Question: When does a coplanar drift region reach through, and how does its field scale?

I am modelling the off state of a lateral GaN transistor as two coplanar electrodes with a sheet of charge between them. My gate–drain gap is 10 µm, and I want to reduce the sheet density until depletion spans it. At what voltage does that happen, how does the field behave on either side of that voltage, and how much breakdown voltage can a lower density or a longer gap buy?

Answer

Depletion reaches the drain at V_rt = πsL/2, with s = qn_s/(ε₁ + ε₂). Once the density is low enough for this to precede breakdown, lowering it further gains less than a factor of two in the model below.

1. Model and field

Take two-dimensional electrostatics with a bounded potential φ. The gate (x ≤ 0, φ = 0) and drain (x ≥ L, φ = V > 0) are half-planes of zero thickness in y = 0. Charge-free dielectrics of absolute permittivities ε₁ and ε₂ fill y > 0 and y < 0.

The gap carries a uniform, bias-independent positive charge qn_s per area, q being the elementary charge. Mobile electrons neutralise it at V = 0. Under bias the strip 0 < x < ℓ is depleted, and any remaining electron gas is a conductor at the drain potential.

A potential even in y meets all these conditions if, by Gauss's law, −∂φ/∂y just above the strip equals

s = qn_s/(ε₁ + ε₂).

In the upper half-plane, with z = x + iy, the function G = ∂φ/∂x − i ∂φ/∂y is analytic. Choose

G = [V/π + s(ℓ/2 − z)]/√(z(ℓ − z)) + is,

with the root positive on the strip. There Im G = s, as required. On the conductors the root is imaginary, so Re G = 0 and they are equipotentials. Far away G tends to iV/(πz), whose potential is bounded.

Define E = ∂φ/∂x on the strip, the field component pointing from drain to gate:

E(x) = [V/π + s(ℓ/2 − x)]/√(x(ℓ − x)).   (1)

The first term integrates to V across the strip. The second is odd about its centre and integrates to zero.

2. Reach-through

For ℓ < L the depletion edge is free to move. Consider the numerator of (1) at x = ℓ. If it is negative, φ exceeds V just inside the strip and electrons flow in. If it is positive, the net charge (ε₁ + ε₂) Im G on the conductor diverges to +∞ at the edge, whereas the sheet can hold at most qn_s. The numerator must therefore vanish:

ℓ = (2/π)V/s,   E(x) = s√((ℓ − x)/x).   (2)

Beyond the edge, Im G gives the electron density n_s√(1 − ℓ/x), which is non-negative as required. Setting ℓ = L gives

V_rt = πsL/2.   (3)

At this voltage the mean field is πs/2 and the mid-gap field is s. The metal drain has no limit on its positive charge, so at higher voltages (1) holds with ℓ = L.

3. Dimensional analysis

Density and permittivities enter through the single field s. The five quantities E, x, V, L and s involve two dimensions, voltage and length, so they form three groups: E/s, ξ = x/L and u = V/V_rt. For u ≥ 1,

E/s = (u + 1 − 2ξ)/(2√(ξ(1 − ξ))).   (4)

Scaling V and L together at fixed s leaves the field at each ξ unchanged.

Raising ε₁ + ε₂ acts like lowering n_s in the same ratio. For ε₁ ≪ ε₂, s ≈ (qn_s/ε₂)(1 − ε₁/ε₂). The indices swap in the opposite limit, with the crossover at ε₁ = ε₂.

4. Regimes of voltage

Below reach-through (u < 1). Here ℓ = uL, and L drops out of (2). Near the gate,

E ≈ (K_g/√x)[1 − x/(2ℓ)],   K_g = √((2/π)sV) = s√(uL).

The edge strength K_g grows as √V.

Above reach-through (u > 1). Expanding (4) at small ξ gives

E ≈ (K_g/√x)[1 + ξ(u − 3)/(2(u + 1))],   K_g = s√L (u + 1)/2.

The edge strength is now linear in V. Its two branches join with equal slope at u = 1, because (u + 1)/2 − √u ≈ (u − 1)²/8.

A second singularity, K_d/√(L − x), appears at the drain, with K_d = s√L (u − 1)/2. Between the two, differentiating (4) gives a single minimum:

E_min = s√(u² − 1) at ξ = (u + 1)/(2u).

Just above the crossover, with δ = u − 1 ≪ 1, the minimum lies about δL/2 from the drain and E_min ≈ s√(2δ)(1 + δ/4).

Far above reach-through (u ≫ 1). Rewrite (4) as

E = V[1 + (1 − 2ξ)/u]/(π√(x(L − x))).

This is the field of an uncharged gap with a tilt of relative size 1/u. The minimum moves to ξ = 1/2 + 1/(2u), and E_min ≈ (2/π)(V/L)[1 − 1/(2u²)].

5. Breakdown and its crossover

Take breakdown to be set by the peak field. Since E diverges at the electrode edges, introduce a cutoff length a < L/2. Define V_b as the voltage at which the largest E on a ≤ x ≤ L − a reaches a critical field E_c. The field has no interior maximum and E(a) ≥ E(L − a), so the criterion is E(a) = E_c.

In (2) this is met at the depleted length

L_t = a(1 + E_c²/s²).

If L ≥ L_t, breakdown comes first:

V_b = V_sat = πsL_t/2 = (πa/2)(E_c²/s + s).   (5)

If L ≤ L_t, reach-through comes first, and (1) with ℓ = L gives

V_b = π[E_c√(a(L − a)) − s(L/2 − a)].   (6)

The criterion adds two groups, a/L and s/E_c. The crossover L = L_t relates them, and can also be written as

s = s_t = E_c√(a/(L − a)),   or   a = a_t = Ls²/(s² + E_c²).

Density. For s ≤ s_t, (6) is linear in s:

V_b = V₀[1 − (s/s_t)(L − 2a)/(2(L − a))],   V₀ = πE_c√(a(L − a)).

At s = s_t this equals V₀L/(2(L − a)). Removing all the remaining charge thus multiplies V_b by 2(1 − a/L), which proves the opening bound.

For s_t < s ≪ E_c, (5) gives V_b ≈ (π/2)aE_c²/s, inversely proportional to density, with relative correction s²/E_c². The minimum of (5) is πaE_c, at s = E_c. For s ≫ E_c, L_t approaches a and V_b ≈ πsa/2, with relative correction E_c²/s². In that limit the criterion measures the voltage needed to push the depletion edge to the cutoff.

Gap length. Using E_c√a = s√(L_t − a), (6) becomes

V_b = V_sat[1 − (√(L_t − a) − √(L − a))²/L_t].

For a ≪ L ≪ L_t, expansion gives

V_b ≈ πE_c√(aL)[1 − ½(a/L) − ½√(L/L_t)].   (7)

A short gap therefore gains voltage as √L. As L approaches L_t from below, the fractional shortfall from V_sat is (L_t − L)²/(4L_t(L_t − a)) to leading order. Beyond L_t, extra length gains nothing.

Cutoff. For a < a_t, (5) is proportional to a. For a_t ≪ a ≪ L, (7) applies with L/L_t = a_t/a, and V_b grows as √a.

6. Numbers for the 10 µm gap

Assume ε₁ = 4 ε₀ and ε₂ = 9 ε₀, where ε₀ is the vacuum permittivity. Assume also E_c = 3 MV/cm, a = 100 nm, and a density reduced from 1.0 × 10¹³ to 1.0 × 10¹² cm⁻². All results below belong to this model.

The crossover s = s_t lies at n_s = 2.17 × 10¹² cm⁻², and the zero-density limit is V₀ = 938 V. Three densities compare as follows, with ℓ taken at breakdown.

• Starting density: V_rt = 2190 V, V_b = 123 V, ℓ = 0.565 µm.
• Crossover density: V_rt = V_b = 474 V, ℓ = L.
• Reduced density: V_rt = 219 V, V_b = 723 V, ℓ = L.

At the reduced density s = 0.139 MV/cm. At reach-through the field at the gate cutoff is 1.38 MV/cm, below E_c.

Breakdown follows at u = 3.31. The field then falls from E_c at x = a to 0.439 MV/cm at x = 6.51 µm, and rises to 1.63 MV/cm at x = L − a. The short-gap formula (7) gives 719 V, within one percent of (6).

The other crossovers lie at a_t = 21.5 nm and L_t = 46.6 µm, and V_sat = 1020 V.

The density reduction has thus multiplied V_b by 5.86. From there, removing the remaining charge at fixed gap would give a further factor of 1.30. Lengthening the gap to L_t at fixed density would give a factor of 1.41.

The sheet density n_s is varied in the plot of V_b, V_rt and V_sat, with L = 10 µm, a = 100 nm, E_c = 3 MV/cm and the permittivities held fixed. The three curves meet at the crossover, n_s = 2.17 × 10¹² cm⁻², above which breakdown precedes reach-through and V_b coincides with V_sat. Below it, V_b levels off towards V₀ = 938 V, while V_sat, which requires a gap of at least L_t, keeps rising as the density falls.

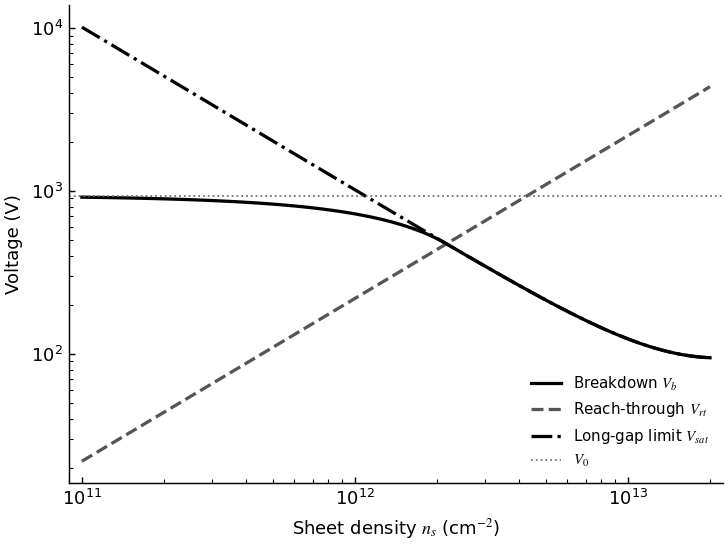

